# Apparent order of recombinative desorption from paired hydrogen

I want the order in coverage that a desorption rate shows when hydrogen leaves from doubly occupied dimers. The rate law contains the number of full dimers, and the coverage counts all adsorbed atoms. The order therefore depends on how the atoms divide between full and half-full dimers, and that division is what I have to calculate.

## Premises and conventions

I take a model dimerised silicon surface with these properties.

1. Each dimer has two sites, and each site holds at most one hydrogen atom. The coverage $\theta$ is the number of adsorbed atoms per site, so $0<\theta<1$ and a dimer carries $2\theta$ atoms on average.
2. Dimers do not interact with one another. An atom alone on a dimer has energy $-e_0$. Two atoms on the same dimer have energy $-2e_0-\varepsilon$, with a pairing energy $\varepsilon>0$ that does not depend on temperature.
3. Each adsorbed atom has the same internal partition function $q_{\rm H}$ on a half-full and on a full dimer. The occupation patterns carry no further statistical weights.
4. Atoms exchange between dimers fast enough for the occupations to stay in equilibrium at the current $\theta$ and $T$ while desorption proceeds.
5. Hydrogen leaves only as a molecule formed from the two atoms of a full dimer, with a rate constant $k(T)$ per full dimer. There is no readsorption.

Let $p_0$, $p_1$ and $p_2$ be the fractions of dimers with zero, one and two atoms. One event removes two atoms from a surface that has two sites per dimer, so the factors of two cancel:

$$r\equiv-\frac{d\theta}{dt}=k(T)\,p_2 .$$

I define the local reaction order at fixed temperature as

$$n=\left(\frac{\partial\ln r}{\partial\ln\theta}\right)_T=\left(\frac{\partial\ln p_2}{\partial\ln\theta}\right)_T .$$

The second form follows because $k$ does not depend on $\theta$. I also write

$$x=e^{-\varepsilon/k_BT},\qquad 0<x<1 .$$

A small $x$ means strong pairing, and $x\to1$ means none.

## Step 1: occupations of one dimer

With chemical potential $\mu$, each adsorbed atom contributes the factor $z=q_{\rm H}\,e^{(\mu+e_0)/k_BT}$. A half-full dimer can be realised in two ways, and a full dimer has the additional factor $e^{\varepsilon/k_BT}=1/x$. The grand partition function of one dimer is therefore

$$\Xi=1+2z+\frac{z^2}{x},$$

and the fractions are its normalised terms:

$$p_0=\frac1\Xi,\qquad p_1=\frac{2z}{\Xi},\qquad p_2=\frac{z^2}{x\,\Xi}.$$

It is convenient to use $u=p_1/2=z/\Xi$. Counting atoms per site gives $\theta=p_1/2+p_2=u+p_2$. Together with $p_0+2u+p_2=1$ this yields

$$p_2=\theta-u,\qquad p_0=1-\theta-u .$$

The activity $z$ drops out of the combination

$$\frac{u^2}{p_0p_2}=\frac{z^2}{z^2/x}=x .$$

This is the equilibrium condition for two half-full dimers turning into one full and one empty dimer.

## Step 2: half-full dimers at a given coverage

I insert $p_0$ and $p_2$ into $u^2=x\,p_0p_2$ and abbreviate $q=\theta(1-\theta)$:

$$u^2=x(\theta-u)(1-\theta-u)=x\,(q-u+u^2).$$

Collecting powers of $u$ gives

$$(1-x)u^2+xu-xq=0 .$$

The product of the two roots is $-xq/(1-x)$, which is negative. One root is thus negative and cannot be a fraction of dimers. The positive one is

$$u=\frac{x(R-1)}{2(1-x)},\qquad R=\sqrt{1+\frac{4(1-x)}{x}\,\theta(1-\theta)} .$$

From the definition of $R$ I have $R^2-1=4(1-x)q/x$. Multiplying numerator and denominator of $u$ by $R+1$ then removes the factor $1-x$:

$$u=\frac{2\theta(1-\theta)}{1+R}.$$

The fraction of full dimers follows as

$$p_2=\theta-\frac{2\theta(1-\theta)}{1+R}.$$

A check at vanishing pairing: $x\to1$ gives $R\to1$, hence $u\to\theta(1-\theta)$ and $p_2\to\theta^2$. This is the probability that two independent sites are both occupied.

## Step 3: the order from the response to the activity

Differentiating $p_2(\theta)$ directly would work, but it is shorter to let $z$ vary at fixed $T$ and divide two logarithmic derivatives. First,

$$\frac{d\ln\Xi}{d\ln z}=\frac{2z+2z^2/x}{\Xi}=p_1+2p_2=2\theta .$$

Since $\ln p_2=2\ln z-\ln x-\ln\Xi$, it follows that

$$\frac{d\ln p_2}{d\ln z}=2-2\theta=2(1-\theta).$$

For the coverage I use $\theta=(z+z^2/x)/\Xi$ and the product rule:

$$\frac{d\theta}{d\ln z}=\frac{z+2z^2/x}{\Xi}-\theta\,\frac{d\ln\Xi}{d\ln z}=u+2p_2-2\theta^2 .$$

Replacing $p_2$ by $\theta-u$ turns this into

$$\frac{d\theta}{d\ln z}=2\theta-u-2\theta^2=2q-u .$$

The order is the quotient

$$n=\theta\,\frac{d\ln p_2/d\ln z}{d\theta/d\ln z}=\frac{2\theta(1-\theta)}{2q-u}=\frac{2q}{2q-u}.$$

With $u=2q/(1+R)$ from Step 2, the factor $2q$ cancels:

$$n=\frac{1}{1-\dfrac{1}{1+R}}=\frac{1+R}{R}=1+\frac1R .$$

Written out, the result is

$$\boxed{\,n=1+\frac{1}{\sqrt{1+\dfrac{4(1-x)}{x}\,\theta(1-\theta)}}\,}$$

So far I have used no assumption about the size of $\theta$ or $x$.

## Step 4: low coverage, and the two limiting orders

For $\theta\ll1$ I replace $1-\theta$ by 1 under the root:

$$n\simeq1+\frac{1}{\sqrt{1+4\theta(1-x)/x}}\qquad(\theta\ll1).$$

If pairing is also strong, $x\ll1$, the factor $1-x$ goes to 1 as well:

$$n\simeq1+\frac{1}{\sqrt{1+4\theta/x}}\qquad(\theta\ll1,\ x\ll1).$$

The second condition is separate from the first. Expanding the boxed result at fixed $x$ for small $\theta$ gives

$$n=2-\frac{2(1-x)}{x}\,\theta+O(\theta^2),$$

whereas the strong-pairing form gives $2-2\theta/x+O(\theta^2)$. The initial slopes differ by the factor $1-x$, however small the coverage is. At $x=1$ the slope has to vanish, because $p_2=\theta^2$ there, and the factor $1-x$ ensures this.

The limits are now clear.

- **Second order.** If $\theta\ll1$ and $\theta(1-x)/x\ll1$, then $R\to1$ and $n\to2$. When $\theta\ll x$ both conditions hold. Most atoms then sit alone on their dimers, so $u\simeq\theta$ and $p_0\simeq1$. The equilibrium condition gives $p_2\simeq\theta^2/x$, and the rate is $r\simeq(k/x)\,\theta^2$.
- **First order.** If $x\ll\theta\ll1$, then $R\gg1$ and $n\to1$. In this case $u\simeq2\theta/R\ll\theta$, so nearly all atoms are paired, $p_2\simeq\theta$ and $r\simeq k\theta$.

The first-order limit needs room between $x$ and 1, which means strong pairing.

## Step 5: the lowest order that a given pairing allows

In the boxed result the coverage enters through $\theta(1-\theta)$, which rises up to $\theta=1/2$ and falls beyond it. Because $(1-x)/x>0$, $R$ does the same. The order therefore has its minimum at half coverage. There $\theta(1-\theta)=1/4$, and

$$R^2=1+\frac{1-x}{x}=\frac1x,\qquad n_{\min}=1+\sqrt{x}.$$

An order of $3/2$, midway between the two limits, can thus be reached only if $x\le1/4$, that is, if $\varepsilon\ge k_BT\ln4$. For weaker pairing the order stays above $3/2$ at every coverage.

## Step 6: what pairing does to the apparent activation energy

The same quantities fix the temperature dependence of the rate at constant coverage. I assume $k=A\,e^{-E_d/k_BT}$ with constant $A$ and $E_d$, and define

$$E_{\rm app}=-\left(\frac{\partial\ln r}{\partial(1/k_BT)}\right)_\theta .$$

I take the logarithm of $u^2=x\,p_0p_2$ and differentiate with respect to $\ln x$ at fixed $\theta$. Since $p_0$ and $p_2$ both change by $-du$,

$$\left(\frac2u+\frac1{p_0}+\frac1{p_2}\right)\frac{\partial u}{\partial\ln x}=1
\quad\Rightarrow\quad
\frac{\partial u}{\partial\ln x}=\frac{u\,p_0p_2}{2p_0p_2+u(p_0+p_2)} .$$

The denominator is one I already have. From $\theta=p_2+u$ and $1-\theta=p_0+u$,

$$2q-u=2(p_2+u)(p_0+u)-u(p_0+p_2+2u)=2p_0p_2+u(p_0+p_2),$$

where the factor multiplying the last $u$ is $p_0+p_2+2u=1$. Step 3 also gives $n-1=u/(2q-u)$. Hence

$$\frac{\partial\ln p_2}{\partial\ln x}=-\frac{1}{p_2}\frac{\partial u}{\partial\ln x}=-\frac{u\,p_0}{2q-u}=-(n-1)\,p_0 .$$

With $\ln x=-\varepsilon/k_BT$, the derivative of $\ln x$ with respect to $1/k_BT$ is $-\varepsilon$, and I obtain

$$E_{\rm app}=E_d-(n-1)\,p_0\,\varepsilon .$$

In the second-order limit $n-1\to1$ and $p_0\to1$, so $E_{\rm app}\to E_d-\varepsilon$. This agrees with the rate constant $k/x$ found in Step 4. In the first-order limit $n-1\to0$ and $E_{\rm app}\to E_d$.

## Step 7: order over a finite coverage interval

To compare two rates $r_a$ and $r_b$ at coverages $\theta_a>\theta_b$ and the same temperature, I integrate the definition of $n$:

$$\bar n=\frac{\ln(r_a/r_b)}{\ln(\theta_a/\theta_b)}=\frac{1}{\ln(\theta_a/\theta_b)}\int_{\theta_b}^{\theta_a}n(\theta)\,\frac{d\theta}{\theta}.$$

The two-point order is the average of the local order over $\ln\theta$. For $\theta_a\le1/2$ the local order falls with coverage, so $\bar n$ lies between $n(\theta_a)$ and $n(\theta_b)$. This gives me a check on the numbers below.

## Numerical illustration: weak pairing

I take a temperature of 700 K, an assumed pairing energy $\varepsilon$ of 0.05 eV and a coverage $\theta$ of 0.05. The results belong to this model surface.

The thermal energy $k_BT$ is 60.3 meV, so the pairing factor $x$ is 0.437. The root $R$ is 1.116. The dimers divide as follows.

| Dimer state | Fraction of dimers |
|---|---|
| empty, $p_0$ | 0.905 |
| half-full, $p_1$ | 0.0898 |
| full, $p_2$ | 0.00510 |

The local order is

$$n=1+\frac1R,\quad\text{with the value}$$

**1.896**.

The strong-pairing form $1+1/\sqrt{1+4\theta/x}$ would give 1.828 instead. It makes the departure from second order larger by a factor of 1.65, because $x$ is not small here.

For the two-point check I halve the coverage. The rate drops by a factor of 3.79, which corresponds to $\bar n$ = 1.921. This lies between the local orders 1.896 at the full and 1.942 at the halved coverage, as Step 7 requires.

Pairing lowers the apparent activation energy by $(n-1)p_0\varepsilon$, which is 40.6 meV at this coverage.

The lowest order at any coverage is $1+\sqrt x$ = 1.66. Since $x$ exceeds $1/4$, the order never comes down to $3/2$: at this temperature, that would take a pairing energy of at least $k_BT\ln4$ = 83.6 meV. With the assumed weak pairing, desorption from full dimers thus stays closer to second order than to first order over the whole coverage range.

At which coverages would stronger pairing bring the order below $3/2$? The plot shows the local order $n$ against $\theta$ at 700 K for the assumed pairing energy of 0.05 eV and for two larger ones. The curve for the assumed value stays above $3/2$ throughout, while the other two fall below it in a range centred on half coverage, which widens as the pairing gets stronger.

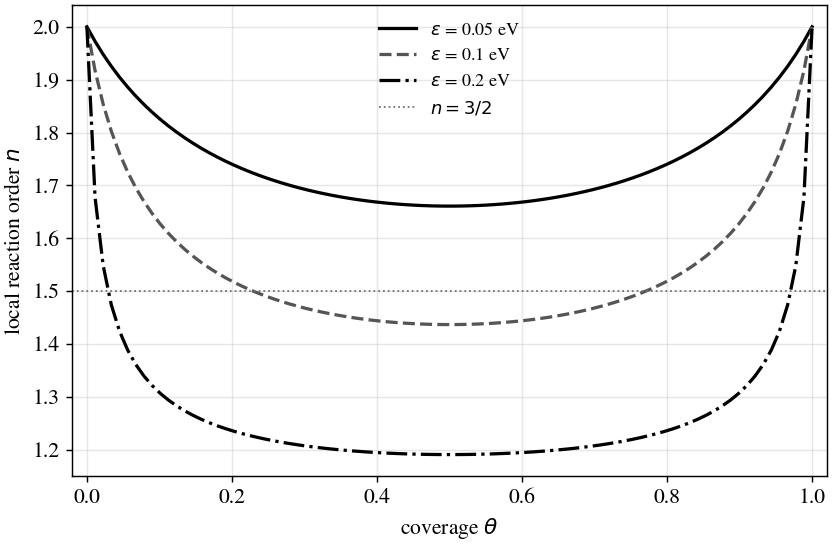

